# Butler–Volmer kinetics under a sine: comments in the margin

**Conventions.** Anodic current density $j$ and overpotential $\eta$ are positive together. The rate law is

$$j=j_0\left[e^{\alpha_a f\eta}-e^{-\alpha_c f\eta}\right],\qquad \alpha_a+\alpha_c=1,\qquad f=\frac{nF}{RT},$$

with both transfer coefficients positive. Surface concentrations stay at their equilibrium values, and ohmic drop is left out, so the faradaic current follows $\eta$ without delay. The overpotential is imposed as a mean value plus $U\sin\theta$, with $\theta=\omega t$. A constant double-layer capacitance $C$ per area would add $CU\omega\cos\theta$. That term has no mean and no higher harmonic, and it is in quadrature with the faradaic fundamental, so $j$ below denotes the faradaic part alone. Harmonic amplitudes $j_1,j_2,j_3$ are peak values and are counted positive.

## Comment 1, beside "each exponential gives $I_0$ and $2I_n$"

**Problem 1.** Expand $e^{z\sin\theta}$ in harmonics, including the signs.

**Solution.** Put $\varphi=\theta-\pi/2$, so that $\sin\theta=\cos\varphi$. The function $e^{z\cos\varphi}$ is even in $\varphi$ and has a pure cosine series. Its coefficients follow from the integral form of the modified Bessel function,

$$I_n(z)=\frac1\pi\int_0^\pi e^{z\cos\varphi}\cos n\varphi\,d\varphi ,$$

so that

$$e^{z\sin\theta}=I_0(z)+2\sum_{n\ge1}I_n(z)\cos n\varphi .$$

The factor 2 appears because the mean of $\cos^2 n\varphi$ is $1/2$, while the mean of the constant term is 1. Returning to $\theta$ gives

$$e^{z\sin\theta}=I_0+2I_1\sin\theta-2I_2\cos2\theta-2I_3\sin3\theta+\dots$$

The minus signs are phases; the amplitudes are $2I_n(z)$ for $z>0$. For small $z$ the power series of $I_n$ begins

$$I_n(z)=\frac{(z/2)^n}{n!}\left[1+\frac{z^2}{4(n+1)}+\dots\right].$$

All its coefficients are positive, so $I_n$ grows with $z$ for $z>0$. Replacing $z$ by $-z$ multiplies $I_n$ by $(-1)^n$. These two facts carry the comments that follow.

## Comment 2, beside "the Tafel-region resistance appears reduced"

The sign of the amplitude error depends on which mean is held fixed.

**Problem 2.** In the anodic Tafel region the cathodic exponential is dropped and $j=j_0e^{b\eta}$, with $b=\alpha_a f$. Compare the apparent charge-transfer resistance, defined as $U$ divided by the fundamental current amplitude, with the small-signal one. Do this (a) at fixed mean potential and (b) at fixed mean current, with the alternating part of the potential still a pure sine.

**Solution.** Let $z=bU$.

(a) Let $J$ be the current density at the mean potential without the sine. The slope of the rate law gives $R_{ct}=1/(bJ)$. The fundamental amplitude is $2JI_1(z)$, hence

$$\frac{R_{app}}{R_{ct}}=\frac{z}{2I_1(z)}=1-\frac{z^2}{8}+O(z^4).$$

The Bessel form holds at any amplitude within the premises; the quadratic form is its beginning. The resistance appears too small.

(b) Let the mean current density be $\bar j$. By Comment 1 the prefactor of the exponential must fall to $\bar j/I_0(z)$, which means that the mean potential moves by $-\ln I_0(z)/b$. The fundamental amplitude becomes $2\bar jI_1/I_0$, while the small-signal resistance at this mean current is $1/(b\bar j)$. Therefore

$$\frac{R_{app}}{R_{ct}}=\frac{zI_0(z)}{2I_1(z)}=1+\frac{z^2}{8}+O(z^4).$$

The error has the same leading size and the opposite sign: $I_0$ contributes $+z^2/4$ and the fundamental contributes $-z^2/8$.

Does a larger sine make the Tafel-region resistance appear too small or too large? The plot shows $R_{app}/R_{ct}$ against $z=bU$, once at fixed mean potential and once at fixed mean current, each with its quadratic approximation. The ratio falls below 1 in the first case and rises above 1 in the second, and in both the quadratic form overstates the error as $z$ grows.

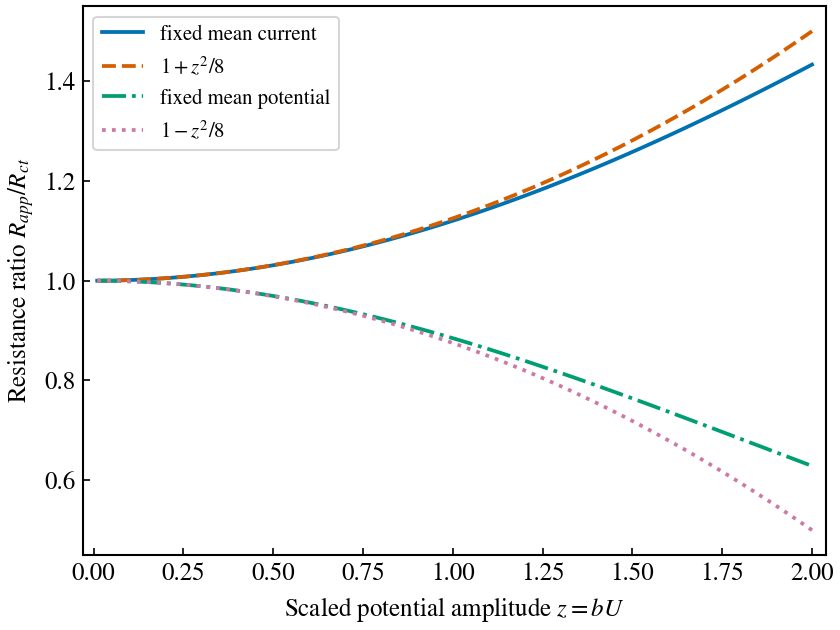

For a number, take case (a) at 298.15 K with $n=1$ and an assumed $\alpha_a=$ 0.5. An error of 1 % is reached when $z=$ 0.284, that is, at a peak amplitude of 14.6 mV.

## Comment 3, beside "faradaic rectification"

With both exponentials present, the even harmonics compare the two branches and the odd ones add them.

**Problem 3.** Let the mean overpotential be zero. Find all harmonics of the full rate law, the condition for the even ones to vanish, and the amplitude error of the resistance at equilibrium.

**Solution.** Write $z_a=\alpha_a fU$ and $z_c=\alpha_c fU$. Comment 1, used once with $z_a$ and once with $-z_c$, gives

$$\frac{j}{j_0}=I_0(z_a)-I_0(z_c)+2\sum_{n\ge1}\left[I_n(z_a)-(-1)^nI_n(z_c)\right]\cos n\varphi .$$

For even $n$ the bracket is a difference. Since $I_n$ grows with its positive argument, this difference vanishes if and only if $z_a=z_c$, so that $\alpha_a=\alpha_c=1/2$. The rectified mean current vanishes under the same condition. For odd $n$ the bracket is a sum and stays positive.

The small-signal resistance is $1/(fj_0)$, and the fundamental yields

$$\frac{R_{app}}{R_{ct}}=\frac{z_a+z_c}{2[I_1(z_a)+I_1(z_c)]}=1-\frac{1-3\alpha_a\alpha_c}{8}(fU)^2+\dots$$

Here $z_a^3+z_c^3=(z_a+z_c)(z_a^2-z_az_c+z_c^2)$ was used, together with $\alpha_a+\alpha_c=1$. For $\alpha_a=1/2$ the correction becomes $-(fU/2)^2/8$, the Tafel expression with $b=f/2$.

## Comment 4, beside "the zero-mean-current shift"

**Problem 4.** The mean current is now forced to zero while the sine remains. By how much does the mean potential shift from equilibrium?

**Solution.** Set $\eta=\Delta+U\sin\theta$. The constant $\Delta$ factors out of each exponential, and zero mean current requires

$$e^{\alpha_a f\Delta}I_0(z_a)=e^{-\alpha_c f\Delta}I_0(z_c).$$

Because $\alpha_a+\alpha_c=1$, this can be solved in closed form:

$$\Delta=\frac1f\ln\frac{I_0(\alpha_cfU)}{I_0(\alpha_afU)} .$$

With $\ln I_0(z)=z^2/4+O(z^4)$ and $\alpha_c^2-\alpha_a^2=\alpha_c-\alpha_a=2\alpha_c-1$, the leading term is

$$\Delta\simeq(2\alpha_c-1)\frac{nFU^2}{4RT}.$$

The sign can be checked from Comment 3. If $\alpha_c<1/2$, the anodic branch is the steeper one and the sine alone drives a positive mean current. A negative $\Delta$ is needed to cancel it.

For an assumed $\alpha_c=$ 0.3, $n=1$, $U=$ 50 mV and 298.15 K, the logarithm gives $\Delta=$ −8.62 mV and the quadratic term gives −9.73 mV. The quadratic term overstates the shift at this amplitude.

## Comment 5, beside "$i_{corr}$ from three harmonics"

The combination $2j_1j_3-j_2^2$ is built to remove the difference between the two slopes.

**Problem 5.** At a corrosion potential the anodic and cathodic branches belong to different reactions, so their slopes $\beta_a$ and $\beta_c$ are independent:

$$j=j_{corr}\left[e^{\beta_a\eta}-e^{-\beta_c\eta}\right].$$

Find $j_{corr}$ from $j_1,j_2,j_3$ at leading order in the amplitude $U$, with $\eta=U\sin\theta$.

**Solution.** Let $s=\beta_a+\beta_c$ and $d=\beta_a-\beta_c$. Then $\beta_a^2-\beta_c^2=sd$ and $\beta_a^3+\beta_c^3=s(s^2+3d^2)/4$. The leading terms of $2I_1$, $2I_2$ and $2I_3$ are $z$, $z^2/4$ and $z^3/24$, so

$$j_1=j_{corr}sU,\qquad j_2=\frac{j_{corr}s|d|U^2}{4},\qquad j_3=\frac{j_{corr}s(s^2+3d^2)U^3}{96}.$$

Now form the two products over a common denominator:

$$2j_1j_3=\frac{j_{corr}^2s^2(s^2+3d^2)U^4}{48},\qquad j_2^2=\frac{3\,j_{corr}^2s^2d^2U^4}{48}.$$

The terms in $d^2$ cancel in the difference, which leaves $j_{corr}^2s^4U^4/48$. Dividing $j_1^2$ by the root of 48 times this difference removes $s$ and $U$ as well:

$$j_{corr}=\frac{j_1^2}{\sqrt{48\,(2j_1j_3-j_2^2)}} .$$

Multiplication by the electrode area turns this into the same relation between the currents $i_{corr},i_1,i_2,i_3$. The slopes follow from $s=j_1/(j_{corr}U)$ and $|d|=4j_2/(j_1U)$; the phase of the second harmonic decides the sign of $d$.

## Comment 6, beside "even harmonics vanish in a symmetric cell"

For one electrode this vanishing requires $\alpha_a=1/2$. For a cell of two equal electrodes it does not.

**Problem 6.** Two electrodes of equal area obey the same rate law and share one current. The cell voltage is $V=\eta_1-\eta_2$, and double-layer charging is left out. Find $j(V)$ for any $\alpha_a$ between 0 and 1.

**Solution.** Let $v=fV$ and $u=f\eta_1$, so that $f\eta_2=u-v$. The second electrode carries $-j$. The two currents therefore add to zero:

$$e^{\alpha_au}\left(1+e^{-\alpha_av}\right)=e^{-\alpha_cu}\left(1+e^{\alpha_cv}\right)
\quad\Rightarrow\quad e^u=\frac{1+e^{\alpha_cv}}{1+e^{-\alpha_av}} .$$

Insert this into $j/j_0=e^{-\alpha_cu}(e^u-1)$ and write each sum or difference of exponentials as a hyperbolic function times an exponential. The exponential prefactors cancel because $\alpha_c^2-\alpha_a^2=\alpha_c-\alpha_a$, and

$$\frac{j}{j_0}=\frac{\sinh(v/2)}{\cosh^{\alpha_a}(\alpha_av/2)\;\cosh^{\alpha_c}(\alpha_cv/2)} .$$

This is odd in $v$ for every allowed $\alpha_a$. A sine voltage changes sign after half a period, so the current does too, and its mean and all even harmonics are zero. Their absence at the cell terminals is thus no evidence for $\alpha_a=1/2$.

The third harmonic does carry information. Expansion gives

$$\frac{j}{j_0}=\frac v2\left[1+\kappa v^2+O(v^4)\right],\qquad \kappa=\frac{9\alpha_a\alpha_c-2}{24}.$$

For a voltage amplitude $V_0$ and $\kappa>0$, the leading amplitudes are $j_1=j_0fV_0/2$ and $j_3=j_0\kappa(fV_0)^3/8$. The formula of Comment 5, fed with these cell harmonics and $j_2=0$, returns

$$\hat j=\frac{j_0}{\sqrt{36\,\alpha_a\alpha_c-8}} .$$

It equals $j_0$ for $\alpha_a=1/2$. For an assumed $\alpha_a=$ 0.4 it equals 1.25 $j_0$, even in the limit of vanishing amplitude.

## Comment 7, beside "take $\alpha=1/2$"

**Problem 7.** A model plating cell has two equal electrodes of silver, taken as a contact metal, with the one-electron step $\mathrm{Ag^+}+e^-\rightleftharpoons\mathrm{Ag}$. Assume $\alpha_a=\alpha_c=$ 0.5 and $j_0=$ 1 mA cm⁻². At 298.15 K, find the apparent resistance, the harmonics and the exchange current density inferred from them.

**Solution.** The cell law of Comment 6 reduces to

$$j=2j_0\sinh\frac{fV}{4},$$

and the voltage divides equally, $\eta_1=-\eta_2=V/2$. Each electrode is now odd by itself, so by Comment 4 its zero-mean-current shift is zero. For $V=V_0\sin\theta$ define $x=fV_0/4$. Comment 1 gives

$$j_1=4j_0I_1(x),\qquad j_2=0,\qquad j_3=4j_0I_3(x).$$

The small-signal resistance of the cell, two interfaces in series, is $R_0=2RT/(Fj_0)=$ 51.4 Ω cm². The apparent one obeys $R_{app}/R_0=x/(2I_1(x))$, the function from Comment 2. The three-harmonic formula gives

$$\frac{\hat j}{j_0}=\frac{I_1(x)^{3/2}}{\sqrt{6I_3(x)}}=1+\frac{5x^2}{32}+O(x^4).$$

| $V_0$ / mV | $x$ | $R_{app}/R_0$ | $j_3/j_1$ | $\hat j/j_0$ |
|---|---|---|---|---|
| 20 | 0.195 | 0.995 | 0.00157 | 1.01 |
| 100 | 0.973 | 0.890 | 0.0373 | 1.16 |
| 200 | 1.95 | 0.643 | 0.128 | 1.73 |

At $V_0=$ 100 mV the model cell shows $j_1=$ 2.19 mA cm⁻² and $j_3=$ 0.0814 mA cm⁻², with an apparent resistance of 45.8 Ω cm². The three-harmonic formula then returns 1.16 mA cm⁻² instead of the assumed 1. When $\alpha_a=1/2$ is known, $x$ is known from $V_0$ and $T$, and $j_0=j_1/(4I_1(x))$ removes this amplitude error.

The metal entered through $n=1$ and the assumed kinetic parameters alone. A symmetric lithium cell that meets the same premises, with the same $\alpha_a$, has the same vanishing even harmonics and the same ratios in the table.